# Acid-strength limit of ion-exchange metal removal

I want the metal concentration that a cation-exchange resin leaves in an acid, and the strongest acid for which that residue still meets a specification. "Strength" here means the free-proton concentration $h=[\mathrm{H^+}]$ at equilibrium, not an acid dissociation constant.

My notation:

- $c$ is the concentration of dissolved metal ion $\mathrm{M}^{z+}$, and $h$ that of free protons, both per volume of liquid.
- $q_M$ and $q_H$ are the amounts of bound metal and bound protons per volume of resin.
- $Q$ is the amount of singly charged negative sites per volume of resin.

All five are in mol/m³. The exchange reaction, with R⁻ a resin site, is

$$\mathrm{M}^{z+}+z\,\mathrm{HR}\rightleftharpoons \mathrm{MR}_z+z\,\mathrm{H}^+ .$$

## Problem 1. Mass action from two phases in equilibrium

Both ions cross freely between liquid and resin, and both phases are ideal. Temperature and the pressure of each phase are fixed. Find the relation between the four ion concentrations.

**Solution.** For an ion $i$ of charge number $z_i$ I write the electrochemical potentials per mole, with one reference concentration $c^\circ$ for both phases:

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ}+z_iF\varphi,\qquad \bar\mu_i=\bar\mu_i^\circ+RT\ln\frac{q_i}{c^\circ}+z_iF\bar\varphi .$$

The bar marks the resin. Equilibrium requires $\mu_i=\bar\mu_i$ for each ion. With

$$k_i=e^{(\mu_i^\circ-\bar\mu_i^\circ)/RT},\qquad u=\frac{F(\bar\varphi-\varphi)}{RT},$$

the two conditions become

$$q_H=h\,k_H e^{-u},\qquad q_M=c\,k_M e^{-zu}.$$

The first gives $e^{-u}=q_H/(h k_H)$. I put this into the second, and the unknown potential step drops out:

$$K_{ex}\equiv\frac{k_M}{k_H^{\,z}}=\frac{q_M\,h^z}{c\,q_H^{\,z}} .$$

Numerator and denominator both contain $z+1$ concentrations, so $K_{ex}$ is a pure number. In an ideal system at fixed temperature and phase pressures it doesn't depend on the acid strength.

## Problem 2. The residue at fixed loading

The resin's outlet layer carries a known metal loading $q_M$, for instance one left by regeneration. The acid leaves in equilibrium with this layer. The resin holds no anions from the acid, and its sites are occupied by protons and this one metal. Find $c$, and find what happens to it when $h$ rises tenfold at the same $q_M$.

**Solution.** Solving the mass-action relation for $c$ gives

$$c=\frac{q_M}{K_{ex}}\left(\frac{h}{q_H}\right)^z .$$

Charge neutrality of the resin fixes the proton loading:

$$q_H=Q-zq_M .$$

At fixed $q_M$, then, $q_H$ is fixed too, and $h$ is the one quantity that changes on the right-hand side. Therefore

$$\frac{c(10h)}{c(h)}=10^z,\qquad \frac{\partial\ln c}{\partial\ln h}\bigg|_{q_M}=z .$$

The power $z$ comes from the stoichiometry: each metal ion displaces $z$ protons.

For trace loading I can replace $q_H$ by $Q$. The factor dropped in doing so is

$$\left(1-\frac{zq_M}{Q}\right)^{-z}=1+\frac{z^2q_M}{Q}+\dots$$

To first order, the trace form is too low by the relative amount $z^2q_M/Q$. This factor doesn't contain $h$, so it cancels from the ratio $10^z$.

## Problem 3. The strongest permissible acid

The specification allows a dissolved metal concentration of at most $c_s$. Find the largest $h$ at a given loading, and the largest trace loading at a given $h$.

**Solution.** At fixed loading $c$ increases with $h$, so the limit lies where $c=c_s$:

$$h_{\max}=q_H\left(\frac{K_{ex}c_s}{q_M}\right)^{1/z}.$$

Every weaker acid also meets the specification. The limit varies as $c_s^{1/z}$: for $z=3$, a specification tightened by $10^3$ lowers the permissible acid strength tenfold.

For the second question I hold $h$ and $Q$ fixed and differentiate with respect to the loading:

$$\frac{\partial\ln c}{\partial q_M}=\frac1{q_M}+\frac{z^2}{q_H}>0 .$$

The residue rises with loading, so there is an upper limit on $q_M$ as well. In trace form, with $q_H=Q$, it is

$$q_{M,\max}=K_{ex}c_s\left(\frac{Q}{h}\right)^z .$$

In tenfold stronger acid, the largest permissible trace loading is smaller by a factor of $10^z$.

## Problem 4. The same step at fixed total metal

Now a closed vessel holds liquid and resin, with $\beta$ the resin volume divided by the liquid volume. The total metal per volume of liquid, $c_t$, is fixed instead of the loading. The loading is trace, so I set $q_H=Q$. Find the factor by which $c$ rises when the equilibrium value of $h$ is made ten times larger.

**Solution.** The trace form gives $q_M=Dc$ with the distribution ratio

$$D=K_{ex}\left(\frac Qh\right)^z .$$

The metal balance is $c+\beta q_M=c_t$, hence

$$c=\frac{c_t}{1+\beta D}.$$

Tenfold larger $h$ divides $D$ by $10^z$. The residue therefore rises by

$$r=\frac{1+\beta D}{1+10^{-z}\beta D},$$

where $D$ belongs to the weaker acid. To compare this with the fixed-loading result I form the difference

$$10^z-r=\frac{10^z-1}{1+10^{-z}\beta D}>0 .$$

So $r$ stays below $10^z$ and approaches it as $\beta D\to\infty$. The reason is in the balance: metal released into the liquid is missing from the resin, so the loading falls during the step. The factor $10^z$ belongs to fixed loading, and I have to state that condition with it.

## Problem 5. Uncomplexed aluminium in dilute nitric acid

All dissolved aluminium is $\mathrm{Al}^{3+}$, and the nitric acid is fully dissociated. I compare free-proton concentrations of 10 and 100 mol/m³. The specification is 10⁻⁸ kg/m³ of dissolved aluminium, and the atomic mass is 26.98 amu.

For the model resin I take an assumed site concentration $Q=$ 2000 mol/m³, an assumed exchange constant $K_{ex}=$ 10 and an assumed outlet loading $q_M=$ 0.1 mol/m³. Find the residues, the acid limit and the loading needed for the stronger acid. Then repeat the tenfold step in a closed vessel with $\beta=$ 10⁻⁴.

**Solution.** With $z=3$ the result of Problem 2 reads

$$c=\frac{q_M}{K_{ex}}\left(\frac{h}{Q-3q_M}\right)^3 .$$

The mass concentration is $\rho=N_A m_{\mathrm{Al}}\,c$. I obtain:

| $h$ (mol/m³) | $c$ (mol/m³) | $\rho$ (kg/m³) |
|---|---|---|
| 10 | 1.25 × 10⁻⁹ | 3.37 × 10⁻¹¹ |
| 100 | 1.25 × 10⁻⁶ | 3.37 × 10⁻⁸ |

The second residue is $10^3$ times the first. The weaker acid meets the specification and the stronger one misses it.

Two premises can be checked with these values. The relative trace correction $9q_M/Q$ is 4.50 × 10⁻⁴. Charge balance in the liquid, with hydroxide left out, gives the nitrate concentration as $h+3c$. In the stronger acid the aluminium term is 3.75 × 10⁻⁸ of $h$, so to that relative accuracy $h$ is also the nitric acid concentration.

**Acid limit.** The specification corresponds to $c_s=\rho_s/(N_Am_{\mathrm{Al}})=$ 3.71 × 10⁻⁷ mol/m³. Problem 3 then gives

$$h_{\max}=(Q-3q_M)\left(\frac{K_{ex}c_s}{q_M}\right)^{1/3},$$

which is 66.7 mol/m³. It lies between the two acids, as the table requires.

**Loading for the stronger acid.** To reach the specification at 100 mol/m³, the outlet layer may carry at most $K_{ex}c_s(Q/h)^3=$ 0.0297 mol/m³ of aluminium in trace form. This is below the assumed loading, so the model resin would need a cleaner outlet layer.

**Closed vessel.** For the weaker acid $\beta D=$ 8000. With the total aluminium fixed and the loading trace, the tenfold step raises the residue by a factor of 889, below the $10^3$ of the fixed-loading case.

At fixed loading the residue keeps rising as $h^3$, whereas at fixed total aluminium it levels off as the resin runs out of metal to release. The plot shows both residues relative to their values at $h=$ 10 mol/m³, the closed vessel in trace form with $\beta=$ 10⁻⁴, $K_{ex}=$ 10 and $Q=$ 2000 mol/m³. Up to about 100 mol/m³ the two curves stay close together, and in stronger acid they separate widely.

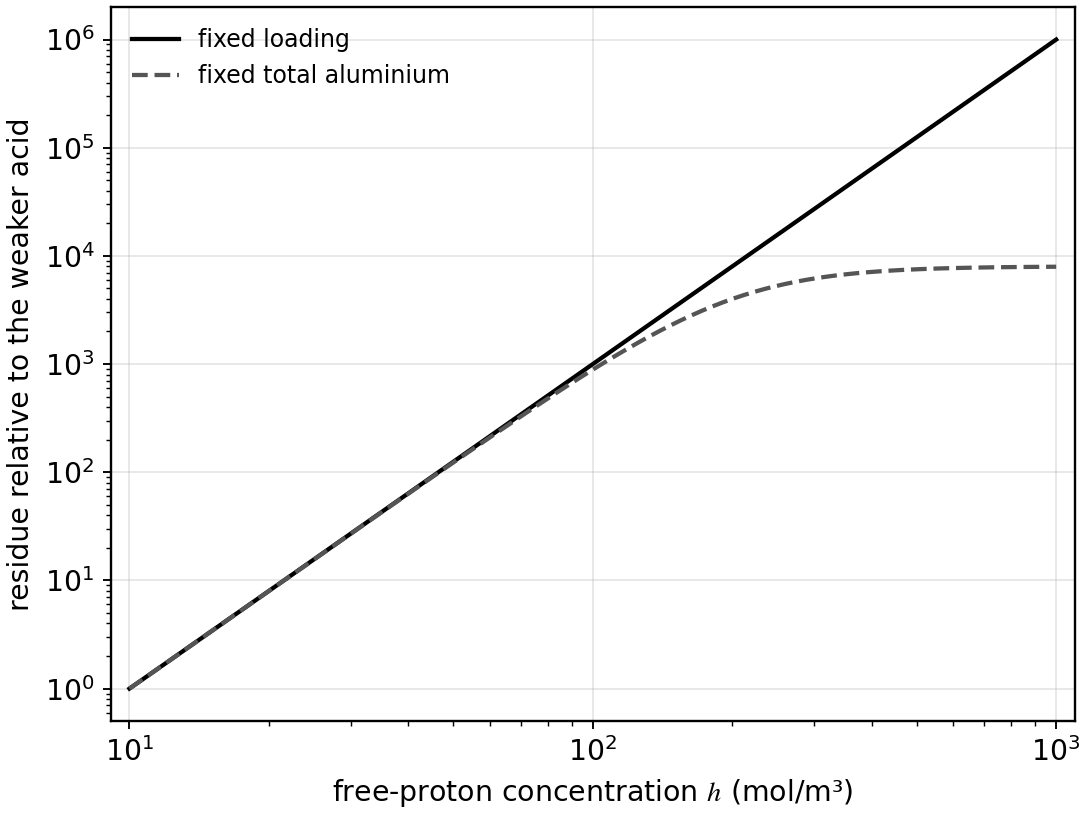

These concentrations and limits belong to the model resin, since they rest on the assumed $Q$, $K_{ex}$ and $q_M$. The factor $10^3$ needs none of those values: it follows from the charge of $\mathrm{Al}^{3+}$, ideal mass action and a fixed loading.